\section*{How single-sphere breakdown responds to thickness, radius and area}

A model SiO$_2$ interfacial layer has thickness $t=0.8$ nm and area $A=1000$ nm$^2$. Its defects are spheres of assumed radius $r=0.45$ nm, which may overlap. Their centres form a Poisson process of assumed uniform density $\rho=0.001$ nm$^{-3}$ in $0\le z\le t$. The layer fails, with probability $F$, when a connected cluster of spheres touches both interfaces. Let $F_1$ be the probability that at least one sphere touches both by itself.

\textbf{Question.} How does $F_1$ respond to each change below, made separately from this starting state with all other parameters, including $\rho$, held fixed?
\begin{itemize}
\item[(a)] $A$ is doubled.
\item[(b)] $t$ is reduced by 0.05 nm.
\item[(c)] $r$ is increased by 0.05 nm.
\item[(d)] $t$ is reduced to 0.4 nm.
\item[(e)] $t$ is reduced to 0.3 nm.
\end{itemize}

\subsection*{Step 1: the bridging window}

\emph{Pause: at which heights $z$ must a centre lie for its sphere to bridge the layer?}

The sphere reaches the lower interface if $z\le r$ and the upper one if $z\ge t-r$. The centre must also lie inside the layer. The allowed heights therefore form a window of length
\begin{equation}
w=\begin{cases} t, & t\le r,\\ 2r-t, & r<t<2r,\\ 0, & t\ge 2r.\end{cases}
\end{equation}

\subsection*{Step 2: the probability}

\emph{Pause: what is the chance that the window holds no centre?}

The number of centres in the volume $Aw$ is Poisson distributed with mean $\mu=\rho A w$, so the window is empty with probability $e^{-\mu}$ and
\begin{equation}
F_1=1-e^{-\rho A w}.
\end{equation}
One bridging sphere is already a failure, so $F\ge F_1$. For $t\le r$ every sphere bridges, and failure needs at least one sphere, so $F=F_1$.

\subsection*{Step 3: predict by reasoning}

If a change multiplies $\mu$ by $k$, the probability $1-F_1$ is raised to the power $k$:
\begin{equation}
F_1'=1-(1-F_1)^k .
\end{equation}
For $k>1$, $F_1$ rises, but by a factor smaller than $k$, because $(1-F_1)^k>1-kF_1$ for $0<F_1<1$.

\emph{Pause: find $k$ for each change. The starting window is $w=0.100$ nm.}

\begin{itemize}
\item[(a)] The window is unchanged and the area doubles: $k=2$.
\item[(b)] The window grows by the thickness removed: $k=3/2$.
\item[(c)] Both ends of the window move outwards by the added radius, so it grows by twice that amount: $k=2$.
\item[(d)] Now $t<r$, and the window is the whole layer: $k=4$.
\item[(e)] The window is again the whole layer, but this layer is thinner and holds fewer spheres on average: $k=3$.
\end{itemize}
All five changes raise $F_1$. Thinning raises it down to $t=r$; below that, further thinning lowers it.

\subsection*{Step 4: calculate}

\begin{center}
\begin{tabular}{lcccc}
State & $w$ (nm) & $\mu$ & $F_1$ & $F_1$ relative to start\\
\hline
Start & 0.100 & 0.100 & 0.0952 & 1\\
(a) & 0.100 & 0.200 & 0.181 & 1.90\\
(b) & 0.150 & 0.150 & 0.139 & 1.46\\
(c) & 0.200 & 0.200 & 0.181 & 1.90\\
(d) & 0.4 & 0.400 & 0.330 & 3.46\\
(e) & 0.3 & 0.300 & 0.259 & 2.72
\end{tabular}
\end{center}

The calculation confirms the predicted signs and order. In (d) and (e), $F_1$ equals the total failure probability $F$. In the starting state and in (a) to (c) it is a lower bound on $F$, so the ratios in the last column describe $F_1$ and not $F$.

Each curve peaks at $t=r$ and reaches zero at $t=2r$. Doubling the area raises $F_1$ on both sides of the peak, whereas increasing the radius raises it only on the thick side; at the starting thickness of 0.8 nm the two changes give the same $F_1$. The curves show $F_1$ against $t$ at fixed $\rho=0.001$ nm$^{-3}$, for the starting $A=1000$ nm$^2$ and $r=0.45$ nm and with the area doubled or the radius increased to 0.50 nm separately.

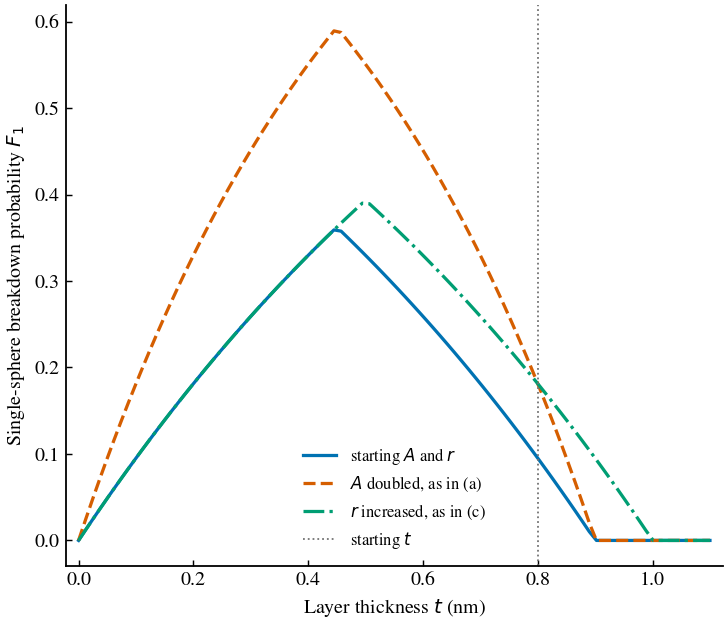

